# Why does the skyrmion number of an axisymmetric texture depend only on its winding number and the end points of $\theta$?

For a unit magnetization field $\mathbf m(x,y)$ the skyrmion number is defined as

$$N=\frac1{4\pi}\int \mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)\,d^2r .$$

I have two questions about it.

1. Why is $N$ an integer for a skyrmion, and why does an axisymmetric texture give $N=\tfrac w2[\cos\theta(0)-\cos\theta(\infty)]$, whatever its profile and helicity?
2. I want to model a meron–antimeron lattice in a thin plate of Co$_8$Zn$_9$Mn$_3$. Its cores are not isolated and not axisymmetric. How do I add up their charges?

---

## Answer

The integrand is the signed solid angle swept by $\mathbf m$ per unit area of the plane. The derivation first writes it in angles, then integrates it for an axisymmetric texture, then relates it to the degree of a map, and finally extends the result to a lattice.

### Premises and conventions

- $|\mathbf m|=1$, and $\mathbf m$ is smooth in the plane. The plane is oriented by $(x,y)$ and the sphere by its outward normal.
- The angles are defined by $\mathbf m=(\sin\theta\cos\Phi,\ \sin\theta\sin\Phi,\ \cos\theta)$.
- Position has polar coordinates $(r,\chi)$. "Axisymmetric" means $\theta=\theta(r)$ and $\Phi=w\chi+\gamma$, where $\gamma$ is the helicity. Since $\mathbf m$ must return to itself when $\chi$ grows by $2\pi$, the winding number $w$ is an integer.
- $\theta(r)$ is continuously differentiable for $r>0$ and has limits $\theta(0)$ and $\theta(\infty)$. It may run outside $[0,\pi]$, because the formula for $\mathbf m$ holds for every real $\theta$.

### Step 1: the density in angles

Introduce the unit vectors

$$\mathbf e_\theta=(\cos\theta\cos\Phi,\ \cos\theta\sin\Phi,\ -\sin\theta),\qquad \mathbf e_\Phi=(-\sin\Phi,\ \cos\Phi,\ 0).$$

The chain rule gives, for $i=x,y$,

$$\partial_i\mathbf m=\partial_i\theta\,\mathbf e_\theta+\sin\theta\,\partial_i\Phi\,\mathbf e_\Phi .$$

In the cross product the terms $\mathbf e_\theta\times\mathbf e_\theta$ and $\mathbf e_\Phi\times\mathbf e_\Phi$ vanish, and $\mathbf e_\theta\times\mathbf e_\Phi=\mathbf m$. Therefore

$$q\equiv\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)=\sin\theta\,(\partial_x\theta\,\partial_y\Phi-\partial_y\theta\,\partial_x\Phi). \tag{1}$$

### Step 2: the axisymmetric texture

Let the helicity even depend on radius, $\gamma=\gamma(r)$, with $\gamma$ differentiable for $r>0$. With

$$\partial_x=\cos\chi\,\partial_r-\frac{\sin\chi}{r}\partial_\chi,\qquad \partial_y=\sin\chi\,\partial_r+\frac{\cos\chi}{r}\partial_\chi ,$$

the derivatives are

$$\partial_x\theta=\theta'\cos\chi,\qquad \partial_y\theta=\theta'\sin\chi,$$

$$\partial_x\Phi=\gamma'\cos\chi-\frac{w}{r}\sin\chi,\qquad \partial_y\Phi=\gamma'\sin\chi+\frac{w}{r}\cos\chi .$$

Insert them in (1). The two terms with $\gamma'$ cancel, and $\cos^2\chi+\sin^2\chi=1$ leaves

$$q=\frac{w}{r}\,\sin\theta\,\theta'(r). \tag{2}$$

The helicity has dropped out. The area element is $r\,dr\,d\chi$, so its factor $r$ cancels the $1/r$, and the angular integral gives $2\pi$:

$$N=\frac{1}{4\pi}\,2\pi w\int_0^\infty\sin\theta\,\theta'\,dr=\frac w2\Big[-\cos\theta\Big]_{r=0}^{r=\infty}.$$

Hence

$$\boxed{N=\frac w2\,[\cos\theta(0)-\cos\theta(\infty)]} \tag{3}$$

The integrand was a total derivative, so the path taken by $\theta$ between its end points does not matter. Three cases follow:

| Texture | $\cos\theta(0)$ | $\cos\theta(\infty)$ | $N$ |
|---|---|---|---|
| Skyrmion, core down, surroundings up | $-1$ | $1$ | $-w$ |
| Meron of polarity $p=\pm1$, in-plane surroundings | $p$ | $0$ | $wp/2$ |
| $2\pi$ skyrmionium, $\theta$ from $2\pi$ to $0$ | $1$ | $1$ | $0$ |

### Step 3: why a skyrmion has an integer

Now drop axial symmetry. Assume instead that $\mathbf m$ tends to one constant vector $\mathbf m_\infty$ in all directions. Adding a point at infinity turns the plane into a sphere. Assume also that $\mathbf m$, extended by $\mathbf m_\infty$ at that point, is a smooth map from this sphere to the sphere of directions.

The vectors $\partial_x\mathbf m\,dx$ and $\partial_y\mathbf m\,dy$ are tangent to the sphere of directions at $\mathbf m$, so $q\,dx\,dy$ is the signed solid angle of the image of $dx\,dy$. Take a direction $\mathbf u\neq\mathbf m_\infty$ that is a regular value, which means that $q\neq0$ at every point where $\mathbf m=\mathbf u$. There are finitely many such points, because the domain is compact and each of them is isolated. By Sard's theorem the directions that are not regular values have zero solid angle. Changing variables from position to direction gives

$$\int q\,d^2r=\int d\Omega(\mathbf u)\sum_{\mathbf m(\mathbf r)=\mathbf u}\operatorname{sgn}q(\mathbf r).$$

The sum is the degree of the map. For a smooth map between closed, connected, oriented surfaces it has the same value at every regular $\mathbf u$. The right-hand side is therefore $4\pi\deg\mathbf m$, and

$$N=\deg\mathbf m\in\mathbb Z .$$

By Hopf's theorem, two maps from the sphere to itself can be deformed continuously into each other if and only if their degrees agree. This is the content of $\pi_2(S^2)=\mathbb Z$.

Equation (3) can be checked by counting. Let $\theta$ fall monotonically from $\pi$ to $0$, with $\theta'<0$ and $w\neq0$. A direction $(\theta_0,\Phi_0)$ away from the poles then occurs at one radius, and there at $|w|$ values of $\chi$. By (2) each of these points has the sign of $-w$. The sum is $-w$, as in the table.

A meron does not satisfy the premise of this step. Far from its core $\Phi$ still winds with $\chi$, so there is no common $\mathbf m_\infty$ and no map from a closed sphere. Its half-integer from (3) is a covered solid angle divided by $4\pi$, not a degree.

The charge enclosed within radius $r$, $\frac w2[\cos\theta(0)-\cos\theta(r)]$, is plotted for axisymmetric textures with $w=1$, where $\ell$ is the length scale of the profile. The two skyrmion profiles take different paths to the same value $-1$, while the meron with $p=1$ tends to $1/2$. The skyrmionium curve rises to $1$ and returns to $0$, because the outer part of the texture cancels the charge of the inner part.

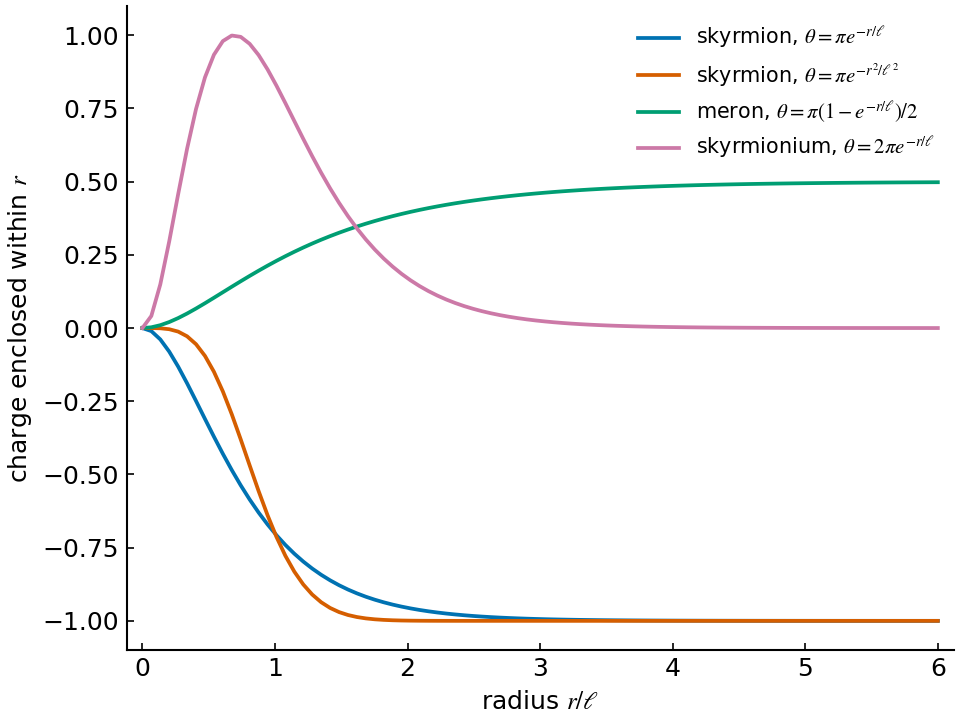

### Step 4: from one meron to a lattice

For a periodic texture, integrate over one unit cell. With $m_z=\cos\theta$, equation (1) reads

$$q=-\big[\partial_x(m_z\,\partial_y\Phi)-\partial_y(m_z\,\partial_x\Phi)\big], \tag{4}$$

since the mixed second derivatives of $\Phi$ cancel. This holds wherever $\Phi$ is defined, that is, away from the points where $m_z=\pm1$. Call these points cores. Assume that they are isolated and that $(m_x,m_y)$ has a nonzero Jacobian at each. Core $i$ has polarity $p_i=m_z=\pm1$ and winding $w_i$, the number of turns of $(m_x,m_y)$ on a small counterclockwise circle $C_i$ around it.

Choose the cell so that no core lies on its edge, cut out a small disc around every core, and apply Green's theorem to (4):

$$\int_{\text{cell}-\text{discs}}q\,d^2r=-\oint_{\text{edge}}m_z\,d\Phi+\sum_i\oint_{C_i}m_z\,d\Phi .$$

Both $m_z$ and $\nabla\Phi$ are periodic, so opposite edges cancel. As the discs shrink, $m_z\to p_i$ on $C_i$ and $\oint_{C_i}d\Phi=2\pi w_i$. The discs themselves contribute nothing in the limit, because $q$ is smooth. Dividing by $4\pi$,

$$N_{\text{cell}}=\frac12\sum_i w_i\,p_i . \tag{5}$$

Each core enters with the meron value $wp/2$ of (3), although no axial symmetry was used.

### Numerical illustration: a model meron–antimeron lattice

As a model for the Co$_8$Zn$_9$Mn$_3$ plate, take a square lattice with an assumed period $a$ of 120 nm. The magnetization is assumed uniform through the thickness, with $\mathbf m=\mathbf n/|\mathbf n|$ and

$$\mathbf n=(-\sin Y,\ \sin X,\ \cos X+\cos Y+b),\qquad X=\frac{2\pi x}{a},\quad Y=\frac{2\pi y}{a}.$$

The assumed bias $b$ is 0.5. The results below belong to this model.

Cores sit where $\sin X=\sin Y=0$, which gives four per cell. There $n_z$ equals $2+b$, $b-2$, $b$ and $b$, in the order of the table below. For $0<b<2$ none of these vanishes, so $\mathbf m$ is smooth. The Jacobian of $(n_x,n_y)$ with respect to $(X,Y)$ is $\cos X\cos Y$. Its sign at a core is $w$, because dividing by $|\mathbf n|>0$ does not change that sign. Call a core with $w=1$ a meron and one with $w=-1$ an antimeron.

| Core at $(X,Y)$ | Type | $w$ | $p$ | $wp/2$ |
|---|---|---|---|---|
| $(0,0)$ | meron | $1$ | $1$ | $1/2$ |
| $(\pi,\pi)$ | meron | $1$ | $-1$ | $-1/2$ |
| $(\pi,0)$ | antimeron | $-1$ | $1$ | $-1/2$ |
| $(0,\pi)$ | antimeron | $-1$ | $1$ | $-1/2$ |

Equation (5) gives $N_{\text{cell}}=-1$. The two merons cancel, and the two antimerons supply the total.

The definition can also be integrated directly. Differentiating $\mathbf n/|\mathbf n|$ produces one term along $\partial_i\mathbf n$ and one along $\mathbf n$. The latter drops out of the triple product, so

$$\mathbf m\cdot(\partial_X\mathbf m\times\partial_Y\mathbf m)=\frac{\mathbf n\cdot(\partial_X\mathbf n\times\partial_Y\mathbf n)}{|\mathbf n|^3}=\frac{\cos X+\cos Y+b\cos X\cos Y}{\big[\sin^2X+\sin^2Y+(\cos X+\cos Y+b)^2\big]^{3/2}} .$$

Numerical integration over $0\le X,Y\le2\pi$, divided by $4\pi$, yields -1.0000, in agreement with the sum over cores.

One cell has area $a^2$, so the mean topological charge density of the model plate is

$$\frac{N_{\text{cell}}}{a^2},$$

which evaluates to −6.94 × 10⁹ cm$^{-2}$. Changing $b$ within $0<b<2$ at fixed $a$ leaves this density unchanged, because no $w_i$ or $p_i$ changes. For $-2<b<0$ both antimeron cores point down, and (5) gives $N_{\text{cell}}=+1$ instead.